# How a copper pad layer's thermal expansion responds to a change

A thin layer consists of copper pads bonded into polyimide. One thing about it is changed at a time:

1. the polyimide expands more per kelvin;
2. copper bridges join the pads, with the copper area fraction held;
3. the copper area fraction rises;
4. the copper grains turn from (001) to (111) planes parallel to the layer;
5. the polyimide loses half its Young's modulus.

Does the in-plane expansion coefficient of the layer rise or fall, and by how much? One relation between expansion and stiffness answers all five, provided that each change is traced to every stiffness it touches.

## Premises and conventions

Copper is phase 1 and polyimide is phase 2, with area fractions $f_1+f_2=1$. The layer is free at its faces and edges and stays flat. It obeys the plane-stress equations of linear elasticity, with perfect bonding and a uniform temperature rise $\Delta T$. Properties are constant over $\Delta T$. Tensile stress is positive.

Under an equal in-plane stress $\sigma$ in all directions, each phase, and the layer as a whole, strains equally in all in-plane directions. The strain is

$$\varepsilon=\frac{\sigma}{2k}+\alpha\,\Delta T ,$$

where $\alpha$ is the linear expansion coefficient and $k$ the plane-stress area modulus. For an isotropic phase with Young's modulus $E$ and Poisson ratio $\nu$, $k=E/[2(1-\nu)]$. The layer's own values are $k_\mathrm{eff}$ and $\alpha_\mathrm{eff}$. The two phases have different moduli, $k_1\neq k_2$.

## The relation

Heat the layer by $\Delta T$ and pull on its edge with an equal in-plane stress $\sigma_0$, chosen so that both phases would strain by the same amount:

$$\frac{\sigma_0}{2k_1}+\alpha_1\Delta T=\frac{\sigma_0}{2k_2}+\alpha_2\Delta T
\quad\Rightarrow\quad
\frac{\sigma_0}{2\,\Delta T}=\frac{\alpha_2-\alpha_1}{1/k_1-1/k_2}.$$

Stress and strain are then uniform across the whole layer. Equilibrium holds, the pieces fit together, and the bonds carry continuous traction. With positive elastic stiffness the solution is unique, so this is the state of the layer, whatever the shape of the pads.

The layer as a whole has the same strain, $\sigma_0/(2k_\mathrm{eff})+\alpha_\mathrm{eff}\Delta T$. Equating this to the copper strain and inserting $\sigma_0$ gives

$$\alpha_\mathrm{eff}=w\,\alpha_1+(1-w)\,\alpha_2,\qquad
w=\frac{1/k_2-1/k_\mathrm{eff}}{1/k_2-1/k_1}.$$

The number $w$ is the weight of copper in the expansion. The same result can be written as an area average plus a correction:

$$\alpha_\mathrm{eff}=f_1\alpha_1+f_2\alpha_2+(\alpha_1-\alpha_2)\,\frac{1/k_\mathrm{eff}-f_1/k_1-f_2/k_2}{1/k_1-1/k_2}.$$

Since $f_1+f_2=1$, the fractions cancel between the average and the correction. Once the phase properties and $k_\mathrm{eff}$ are known, no further detail of the pattern enters, not even the copper fraction.

## The starting layer

**Copper.** The grains have (001) planes parallel to the layer. For equal in-plane strain $\varepsilon$, zero stress along the normal requires a normal strain $-2C_{12}\varepsilon/C_{11}$. The in-plane stress divided by $2\varepsilon$ is then

$$k_1=\frac12\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right).$$

The compiled room-temperature constants of Blaschke, $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa, give $k_1=$ 57.5 GPa. The expansion is $\alpha_1=$ 16.5 ppm/K at 293 K (compiled value, Kaye and Laby Online).

**Polyimide.** The model polymer is isotropic, with assumed values $E_2=$ 3 GPa, $\nu_2=$ 0.34 and $\alpha_2=$ 35 ppm/K. Hence $k_2=$ 2.27 GPa, and the shear modulus $\mu_2=E_2/[2(1+\nu_2)]$ is 1.12 GPa. All layer results below are those of this model.

**Pattern.** The pads are modelled as discs of many sizes. Each has a polyimide ring around it, with the same copper fraction $f_1=$ 0.5 in every disc-and-ring unit, and the units fill the plane. The plane-stress equations are applied at all sizes.

To find $k_\mathrm{eff}$, stretch one unit equally in all directions. In the ring the radial displacement is $Ar+B/r$, and the radial stress is $2k_2A-2\mu_2B/r^2$. In the pad the strain is uniform. With pad radius $r_1$ and $B'=B/r_1^2$, continuity of displacement and stress at the pad edge gives

$$k_1(A+B')=k_2A-\mu_2B' .$$

At the outer edge, stress over twice the strain is

$$k_\mathrm{eff}=\frac{k_2A-\mu_2f_1B'}{A+f_1B'}
=\frac{k_2(k_1+\mu_2)+f_1\mu_2(k_1-k_2)}{k_1+\mu_2-f_1(k_1-k_2)} .$$

A unit with this modulus can replace a disc of a uniform layer with the same modulus without disturbing the equal stretch around it. Filling the plane with such units therefore leaves the modulus at $k_\mathrm{eff}$.

Insertion into $w$ gives, for this pad pattern,

$$w=\frac{f_1(k_2+\mu_2)}{k_2+f_1\mu_2+(1-f_1)\,k_2\mu_2/k_1}.$$

The starting layer has $k_\mathrm{eff}=$ 5.29 GPa, $w=$ 0.594 and $\alpha_\mathrm{eff}=$ 24.01 ppm/K. Copper's weight exceeds its area fraction, so the expansion lies below the area average of 25.75 ppm/K.

## Predict the signs first

In this model copper expands less than polyimide. More copper weight therefore means less expansion, and the question becomes: what happens to $w$?

**1. Polyimide expands more.** No modulus changes, so $w$ stays put. The layer's expansion rises by the fraction $1-w$ of the polyimide's increase. Because $w>f_1$, this is less than the polyimide's area share.

**2. Bridges join the pads.** The phases stay the same while $k_\mathrm{eff}$ rises. Then $1/k_\mathrm{eff}$ falls, $w$ rises, and the expansion falls. The unchanged copper fraction does not prevent this, since the fraction is absent from the relation.

**3. More copper area.** With $k_1>k_2$, a larger $f_1$ raises the numerator of the disc formula for $k_\mathrm{eff}$ and lowers its denominator. The phases are unchanged, so a higher $k_\mathrm{eff}$ again means a lower expansion.

**4. Stiffer copper grains.** Here $k_1$ and $k_\mathrm{eff}$ both change. Raising $k_1$ alone in the general relation would lower $w$; raising $k_\mathrm{eff}$ alone would raise it. The pad formula for $w$ settles the contest: $k_1$ appears there in one term of the denominator, which shrinks as $k_1$ grows. So $w$ rises and the expansion falls.

The effect is small because that term is 0.78 % of the rest of the denominator. Even rigid pads would lower the expansion by no more than 0.086 ppm/K.

**5. Softer polyimide.** The layer becomes softer, which suggests the reverse of change 2. But $k_2$ has changed too. At fixed $\nu_2$, both $k_2$ and $\mu_2$ are halved, and $w$ depends on ratios of moduli alone. Halving both polyimide moduli therefore has the same effect on $w$ as doubling $k_1$. By the reasoning of change 4, the expansion falls slightly, although the layer is softer.

## Then calculate the sizes

**Change 1.** Let $\alpha_2$ increase by 10 ppm/K. The layer's expansion changes by

$$(1-w)\,\Delta\alpha_2=(1-w)\times 10\ \text{ppm/K},$$

which is 4.06 ppm/K.

**Change 2.** Let the bridged layout keep an equal response in all in-plane directions under equal stress, and let its assumed modulus be $k_\mathrm{eff}=$ 10 GPa. The disc formula no longer applies, but the general relation does. It gives $w=$ 0.805 and a shift of -3.89 ppm/K.

**Change 3.** Let $f_1$ rise from 0.5 to 0.6. The disc formula gives $k_\mathrm{eff}=$ 6.68 GPa, and the shift is -1.72 ppm/K.

**Change 4.** The new $k_1$ follows from an equal stress $\sigma$ in the (111) plane. Along the cubic axes this stress has normal components $2\sigma/3$ and shear components $-\sigma/3$. The corresponding tensor strains are

$$\varepsilon_d=\frac{2\sigma}{3(C_{11}+2C_{12})},\qquad
\varepsilon_o=-\frac{\sigma}{6C_{44}} .$$

For any direction in the plane, the direction cosines sum to zero, and the strain is $\varepsilon_d-\varepsilon_o$. Dividing by $\sigma$ and doubling gives

$$\frac1{k_1}=\frac{4}{3(C_{11}+2C_{12})}+\frac1{3C_{44}} .$$

With $C_{44}=$ 75.7 GPa from the same compilation, $k_1$ becomes 131 GPa, a factor of 2.27 above its starting value. The layer's expansion nevertheless shifts by just -0.05 ppm/K.

Leaving $k_\mathrm{eff}$ at its old value while updating $k_1$ would give a shift of +0.25 ppm/K, which has the wrong sign.

**Change 5.** With both polyimide moduli halved, $k_\mathrm{eff}$ drops to 2.74 GPa. The expansion shifts by -0.04 ppm/K.

| Layer | $k_\mathrm{eff}$ (GPa) | $w$ | $\alpha_\mathrm{eff}$ (ppm/K) | Shift (ppm/K) |
|---|---:|---:|---:|---:|
| Start | 5.29 | 0.594 | 24.01 | – |
| 1. Polyimide expands more | 5.29 | 0.594 | 28.07 | 4.06 |
| 2. Pads bridged | 10 | 0.805 | 20.12 | -3.89 |
| 3. More copper area | 6.68 | 0.687 | 22.29 | -1.72 |
| 4. (111) copper grains | 5.49 | 0.597 | 23.96 | -0.05 |
| 5. Softer polyimide | 2.74 | 0.596 | 23.97 | -0.04 |

## Check by heating one pad directly

The relation can be tested without its uniform-strain argument. Heat one disc-and-ring unit with a free outer edge. Per kelvin, the displacement in the ring is again $Ar+B/r$, and the two stress conditions are

$$k_1(A+B'-\alpha_1)=k_2(A-\alpha_2)-\mu_2B',$$

$$k_2(A-\alpha_2)-\mu_2f_1B'=0 .$$

The first joins pad and ring; the second frees the outer edge. Solving for $A$ and $B'$ gives the expansion of the unit as $A+f_1B'$. It equals $w\alpha_1+(1-w)\alpha_2$ with the $w$ found from stiffness.

## The rule for the next change

First ask whether the change touches a phase modulus. If it does not, the shift follows from $k_\mathrm{eff}$ and the phase expansions: with $k_1>k_2$ and $\alpha_1<\alpha_2$, a stiffer layout expands less. If it does, update the phase modulus and $k_\mathrm{eff}$ together before reading off the sign. Changes 4 and 5 move $k_\mathrm{eff}$ in opposite directions, yet both lower the expansion.

Changes 2 and 3 move the layer down along one curve, whereas change 5 moves it to another curve, where it is much softer but expands almost the same. Both curves show the general relation between $\alpha_\mathrm{eff}$ and $k_\mathrm{eff}$ for (001) copper, one with $E_2=$ 3 GPa and the other with half that value. The remaining phase properties are held at $\nu_2=$ 0.34, $\alpha_1=$ 16.5 ppm/K and $\alpha_2=$ 35 ppm/K.

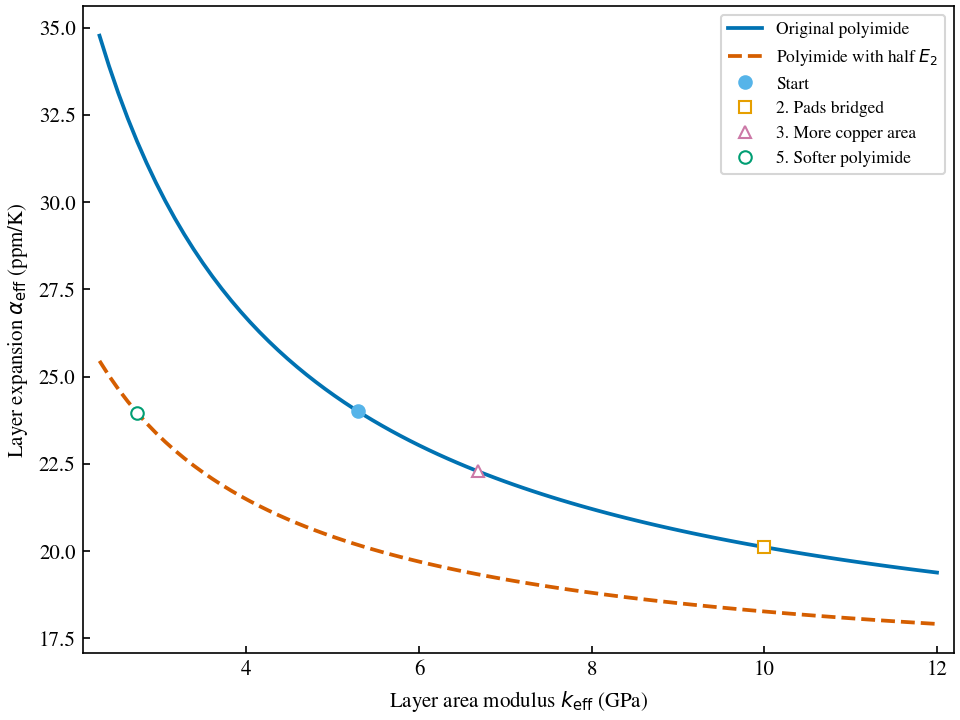

